# The Dewar–Longuet-Higgins theorem and the algebraic structure count: limits and scaling

## The theorem

An alternant is a conjugated system whose atoms fall into a starred and an unstarred set, with every bond joining the two sets. Take $m$ atoms in each set, $n=2m$ in all, with one orthonormal π orbital and one electron per atom, no electron repulsion and zero temperature. The Hückel Hamiltonian is $H=-tA$, where the Coulomb integral is the zero of energy and $t=-\beta>0$. The adjacency matrix $A$ has the entry 1 for each bond and 0 elsewhere. With the starred atoms numbered first,

$$A=\begin{pmatrix}0&B\\B^{T}&0\end{pmatrix}.$$

A Kekulé structure is a set of bonds that covers each atom once. It pairs starred atom $i$ with unstarred atom $\sigma(i)$, and its parity is the sign of the permutation $\sigma$. Let $K_+$ structures be even and $K_-$ odd, and put $K=K_++K_-$.

**Statement.**

1. The determinant is
$$\det A=(-1)^{n/2}(K_+-K_-)^2. \tag{1}$$
The number $|K_+-K_-|$ is the algebraic structure count.
2. Two structures differ in parity if and only if their superposition holds an odd number of cycles of length $4k$, with $k$ an integer.
3. For a benzenoid with equal sets, meaning a connected patch of the hexagonal lattice without holes, $\det A=(-1)^{n/2}K^2$.
4. If the bonds carry real or complex weights and $B^\dagger$ replaces $B^T$, then $\det A=(-1)^m|\det B|^2$, and $\det B$ is the signed sum over structures of the products of their weights. The levels are $\pm t\varepsilon_j$ with $\varepsilon_j\ge0$ and $\prod_j\varepsilon_j=|\det B|$. Nonbonding orbitals therefore come in pairs, and exist if and only if the signed sum vanishes.

**Proof.** Exchanging column $i$ with column $m+i$ for $i=1,\dots,m$ makes $A$ block diagonal, so $\det A=(-1)^m|\det B|^2$. In

$$\det B=\sum_\sigma \operatorname{sgn}\sigma\prod_i B_{i\sigma(i)}$$

a term survives when all its pairs are bonds, that is, when $\sigma$ is a Kekulé structure. Unit weights give (1). Each pair of singular vectors of $B$, with singular value $\varepsilon_j$, gives by sum and difference two eigenvectors of $A$ with eigenvalues $\pm\varepsilon_j$. The product of the singular values is $|\det B|$, which completes part 4.

The superposition of $\sigma$ and $\tau$ consists of shared bonds and disjoint even cycles. A cycle of $2l$ atoms is a cycle of length $l$ in the permutation $\sigma^{-1}\tau$ and contributes the sign $(-1)^{l-1}$. This is negative when $2l=4k$, which proves part 2.

In a benzenoid, let a cycle of length $L$ enclose $N_h$ hexagons, $N_v$ atoms and $N_b$ bonds. Counting sides gives $6N_h=2N_b+L$, and Euler's formula gives $N_b=N_v+N_h-1$. Hence $L=4N_h+2-2N_v$. For a cycle of a superposition, planarity forces the enclosed atoms to be paired among themselves. Thus $N_v$ is even, $L$ is not a multiple of 4, and all structures share one parity. ∎

The two structures of benzene superpose to a 6-cycle, so $\det A=-4$. Those of planar cyclooctatetraene superpose to an 8-cycle, so $K_+=K_-=1$ and the count is zero although $K=2$.

## The ring and its dimensionless groups

Consider a planar ring of $n=2m\ge4$ atoms whose bonds are alternately shortened and lengthened by $x$. The premises are:

- The resonance integrals have magnitudes $t\pm gx$, with a constant slope $g$.
- Each bond stores an elastic energy $fx^2/2$.
- A perpendicular magnetic field $\mathcal B$ acts through bond phases, with the ring area $S$ held fixed and the coupling to spin omitted.

The six quantities $t$, $g$, $f$, $x$, $\mathcal BS$ and $\hbar/e$, with $e$ the elementary charge, involve three independent dimensions: energy, length and flux. Besides $n$ there are therefore three dimensionless groups,

$$\delta=\frac{gx}{t},\qquad \lambda=\frac{g^2}{ft},\qquad \varphi=\frac{e\mathcal BS}{\hbar},$$

the alternation, the coupling and the total phase around the ring. Every energy of the model is $t$ times a function of these and $n$. We take $0\le\delta<1$.

Put $w_\pm=1\pm\delta$ and let $C$ be the $m\times m$ cyclic shift. With the phase shared equally among the long bonds, $B=w_+I+w_-e^{i\varphi/m}C$. The two Kekulé structures give

$$\det B=w_+^m-(-1)^m w_-^m e^{i\varphi}. \tag{2}$$

The matrix $C$ is unitary with eigenvalues $e^{2\pi ij/m}$, so the singular values of $B$ are the moduli of its eigenvalues:

$$\varepsilon_j=2\sqrt{\cos^2\frac{\theta_j}{2}+\delta^2\sin^2\frac{\theta_j}{2}},\qquad \theta_j=\frac{2\pi j+\varphi}{m},\quad j=0,\dots,m-1. \tag{3}$$

For even $m$ and $\varphi=0$ the angle $\theta=\pi$ occurs, and the gap between filled and empty levels is $\Delta=4t\delta$ at every ring size. For cyclooctatetraene the $\varepsilon_j$ are $2$, $\sqrt{2(1+\delta^2)}$ twice, and $2\delta$. Their product $8\delta(1+\delta^2)$ equals $(1+\delta)^4-(1-\delta)^4$, as (2) requires.

## Cancellation between the two structures

Define $\rho=|\det B|/(w_+^m+w_-^m)$. At $\delta=\varphi=0$ this is the algebraic structure count divided by $K$.

**Result.** For $n=4k$, size and alternation enter $\rho$ through one variable:

$$\rho^2=\frac{\sinh^2u+\sin^2(\varphi/2)}{\cosh^2u},\qquad u=m\operatorname{artanh}\delta. \tag{4}$$

For $n=4k+2$, $\cos^2(\varphi/2)$ replaces $\sin^2(\varphi/2)$, so that $\rho=1$ at zero field.

**Proof.** Write $w_\pm^m=(1-\delta^2)^{m/2}e^{\pm u}$. Then (2) gives $|\det B|^2=2(1-\delta^2)^m[\cosh2u-(-1)^m\cos\varphi]$, while $w_+^m+w_-^m=2(1-\delta^2)^{m/2}\cosh u$. The half-angle formulas give (4). ∎

**Alternation and size.** At zero field a $4k$ ring has $\rho=\tanh u$. Expansion in $\delta$ and in $e^{-2u}=(w_-/w_+)^m$ gives

$$\rho=m\delta\left[1-\frac{m^2-1}{3}\delta^2+\dots\right]\quad(u\ll1),\qquad \rho=1-2e^{-2u}+\dots\quad(u\gg1). \tag{5}$$

In the first regime the structures nearly cancel. In the second, the structure made of short bonds dominates the determinant. The asymptotes $\rho=u$ and $\rho=1$ meet at $u=1$. This places the crossover at $\delta_\times=\tanh(1/m)$ for a given size, or at $n_\times=2/\operatorname{artanh}\delta$ for a given alternation.

**Flux.** For a $4k$ ring, expansion of (4) in $\varphi$ and in $\sinh u$ gives

$$\rho=\tanh u\left[1+\frac{\varphi^2}{8\sinh^2u}+\dots\right]\qquad(|\varphi|\ll\min(1,\sinh u)),$$

$$\rho=\left|\sin\frac\varphi2\right|\left[1+\frac12\sinh^2u\,\cot^2\frac\varphi2+\dots\right]\qquad\left(\sinh u\ll\left|\sin\frac\varphi2\right|\right).$$

The two terms in the numerator of (4) are equal at $\varphi_\times=2\arcsin(\sinh u)$, a crossover that exists for $\sinh u\le1$. The dependence on $\varphi$ has period $2\pi$. At $\varphi=\pi$ the two structures add and $\rho=1$, so half a flux period interchanges the roles of $4k$ and $4k+2$ rings.

Equation (4) puts all $4k$ rings on one curve for each phase, and the figure shows this $\rho$ against $u$ on logarithmic axes for five fixed values of $\varphi$ from $0$ to $\pi$. At zero field $\rho$ rises as $u$ while the two structures nearly cancel, and levels off at 1 beyond the crossover $u=1$. A flux lifts the cancellation at small $u$, leaving the plateau $|\sin(\varphi/2)|$, whereas for $u\gg1$ one structure dominates and the curves merge.

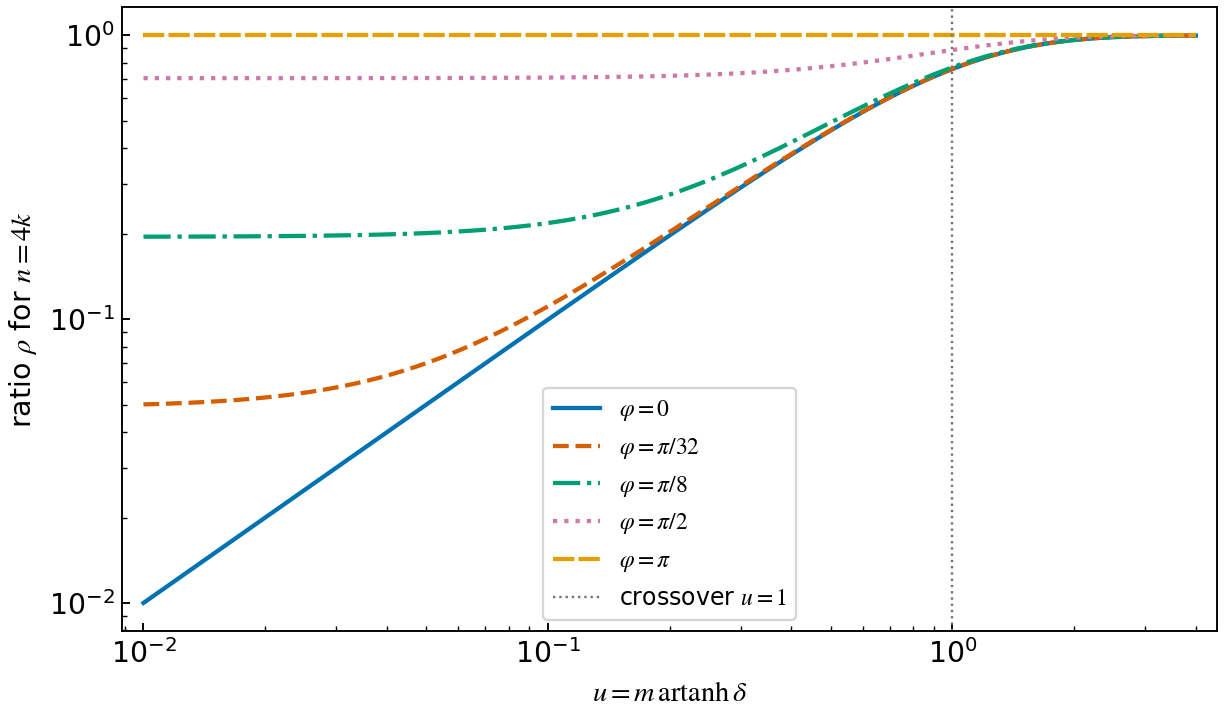

## The energy carried by the parity

The π energy is $E_\pi(\varphi)=-2t\sum_j\varepsilon_j$. The cross term between the two structures in $|\det B|^2$ is proportional to $\cos\varphi$ and vanishes at $\varphi=\pi/2$. We therefore define the cyclic energy as $E_c=E_\pi(0)-E_\pi(\pi/2)$, taken at fixed $\delta$.

**Result.** The cyclic energy is positive for $n=4k$ and negative for $n=4k+2$. For equal bonds and large $n$,

$$E_c=\frac{3\pi t}{2n}\left[1+\frac{\pi^2}{16n^2}+\dots\right]\quad(n=4k),\qquad E_c=-\frac{\pi t}{2n}\left[1+\frac{7\pi^2}{48n^2}+\dots\right]\quad(n=4k+2). \tag{6}$$

For fixed $\delta>0$ and $m\to\infty$,

$$E_c=(-1)^m\,4t\sqrt{\frac{\delta}{\pi m}}\;e^{-2u}\left[1+\frac{3(1+\delta^2)}{16m\delta}+\dots\right]. \tag{7}$$

Alternation thus turns a decay as $1/n$ into an exponential decay, governed by the same variable $u$ as the determinant.

**Proof of the sign.** For real $y$ define $\kappa\ge0$ by $\cosh\kappa=[y^2+2(1+\delta^2)]/[2(1-\delta^2)]$. Then $y^2+\varepsilon_j^2=(1-\delta^2)e^{\kappa}|1+e^{-\kappa+i\theta_j}|^2$. The identity $\prod_j(1+ze^{i\theta_j})=1-(-z)^me^{i\varphi}$ gives

$$\prod_j(y^2+\varepsilon_j^2)=2(1-\delta^2)^m\left[\cosh m\kappa-(-1)^m\cos\varphi\right],$$

which reduces to $|\det B|^2$ at $y=0$, where $m\kappa=2u$. Since $\int_0^\infty\ln(1+\varepsilon^2/y^2)\,dy=\pi\varepsilon$,

$$E_c=-\frac{2t}{\pi}\int_0^\infty\ln\left[1-\frac{(-1)^m}{\cosh m\kappa}\right]dy. \tag{8}$$

The logarithm is negative throughout for even $m$ and positive throughout for odd $m$.

**Proof of (6).** At $\delta=0$, for even $m$ and $0\le\varphi\le2\pi$, the values (3) are $2\sin[(2\pi l+\varphi)/n]$ with $l=0,\dots,m-1$. Their sum gives

$$E_\pi=-4t\,\frac{\cos[(\pi-\varphi)/n]}{\sin(\pi/n)}.$$

For odd $m$ and $|\varphi|\le\pi$, replace $\varphi$ by $\varphi+\pi$. With $q=\pi/n$, the ratio $E_c/4t$ is $[\cos(q/2)-\cos q]/\sin q$ for even $m$ and $[\cos(q/2)-1]/\sin q$ for odd $m$. Expansion in $q$ gives (6).

**Proof of (7).** For large $u$ the logarithm in (8) is $-2(-1)^me^{-m\kappa}$, with a relative correction of order $e^{-2u}$. Put $\kappa=2u/m+s$. The definition of $\kappa$ gives $y^2=4\delta s+(1+\delta^2)s^2+\dots$, so

$$y=2\sqrt{\delta s}\left[1+\frac{(1+\delta^2)s}{8\delta}+\dots\right].$$

Integration by parts and Watson's lemma yield

$$\int_0^\infty e^{-ms}dy=m\int_0^\infty y\,e^{-ms}ds=\sqrt{\frac{\pi\delta}{m}}\left[1+\frac{3(1+\delta^2)}{16m\delta}+\dots\right],$$

and (7) follows. ∎

For small $\delta$ in a $4k$ ring, the value $\varepsilon=2\delta$ at $\varphi=0$ is linear in $\delta$, while every other value entering $E_c$ is analytic in $\delta^2$. Hence $E_c(\delta)=E_c(0)-4t\delta+O(\delta^2)$.

## Relaxed alternation of cyclooctatetraene

**Result.** At zero field and for $0<\lambda<1$, the planar eight-membered ring has its lowest energy at the single root $\delta_*$ of

$$\frac1\lambda=\frac1{2\delta}+\frac1{\sqrt{2(1+\delta^2)}}. \tag{9}$$

For weak coupling, the alternation and the energy $G$ gained by relaxation are

$$\delta_*=\frac\lambda2\left[1+\frac{\lambda}{\sqrt2}+\dots\right],\qquad G=t\lambda\left[1+\frac{\lambda}{\sqrt2}+\dots\right]. \tag{10}$$

To leading order $x=g/2f$ and $\Delta=2g^2/f$, both independent of $t$. For strong coupling $\delta_*=1-\tfrac43(1-\lambda)+\dots$, and the ring tends to four uncoupled double bonds as $\lambda\to1$.

**Proof.** The elastic energy is $nt\delta^2/2\lambda$. Adding $E_\pi$ gives the total

$$W=4t\left[-1-\sqrt{2(1+\delta^2)}-\delta+\frac{\delta^2}{\lambda}\right].$$

The derivative $dW/d\delta$ is $8t\delta$ times the left side of (9) minus its right side. The right side falls monotonically from infinity to 1 as $\delta$ goes from 0 to 1, so there is one root, and it is the minimum. For small $\delta$,

$$W-W(0)=4t\left[-\delta+\left(\frac1\lambda-\frac1{\sqrt2}\right)\delta^2+O(\delta^4)\right],$$

whose minimum gives (10). At $\delta=1$ the right side of (9) has slope $-3/4$, which gives the strong-coupling form. ∎

The term linear in $\delta$ comes from the nonbonding pair that the vanishing count enforces, and it makes the ring alternate at arbitrarily small $\lambda$. Benzene, with count 2, has instead $W=-4t[1+\sqrt{1+3\delta^2}]+3t\delta^2/\lambda$. Here $W-W(0)\ge3t\delta^2(1/\lambda-2)$, with equality at order $\delta^2$, so equal bonds are stable up to the threshold $\lambda=1/2$.

## Numbers for the planar eight-membered ring

Take the assumed parameters $t$ = 2.5 eV, $g$ = 4 eV/Å and $f$ = 40 eV/Å$^2$. Let $S=2(1+\sqrt2)a^2$ be the area of a regular octagon with an assumed side $a$ = 1.4 Å. The values below belong to this model, whose coupling is $\lambda$ = 0.160.

| Quantity | Full formula | Leading term with first correction |
|---|---|---|
| Alternation $\delta_*$ | 0.0902 | 0.0891 |
| Bond-length difference $2x$ (Å) | 0.113 | 0.111 |
| Gap $\Delta$ (eV) | 0.902 | 0.891 |
| Relaxation energy $G$ (eV) | 0.451 | 0.445 |
| Ratio $\rho$ at $\delta_*$ | 0.347 | 0.346 |
| Cyclic energy at $\delta=0$ (eV) | 1.49 | 1.49 |

The last column uses (10) for the first four rows, the small-$u$ form of (5) for the fifth and (6) for the sixth.

The crossover $u=1$ of the eight-membered ring lies at $\delta_\times$ = 0.245, which by (9) requires $\lambda_\times$ = 0.367. The relaxed model has $u$ = 0.362 and so lies on the side where the two structures largely cancel. At the same alternation the crossover size is $n_\times$ = 22.1. Relaxation lowers the cyclic energy to 0.786 eV, which is still positive. A six-membered ring with the same $\lambda$ is below its threshold and keeps equal bonds.

With the alternation held at $\delta_*$, the flux crossover is $\varphi_\times$ = 0.757 rad, corresponding to a field $\hbar\varphi_\times/eS$ of 5270 T. At that field $|\det B|$ is $\sqrt2$ times its zero-field value of 0.727.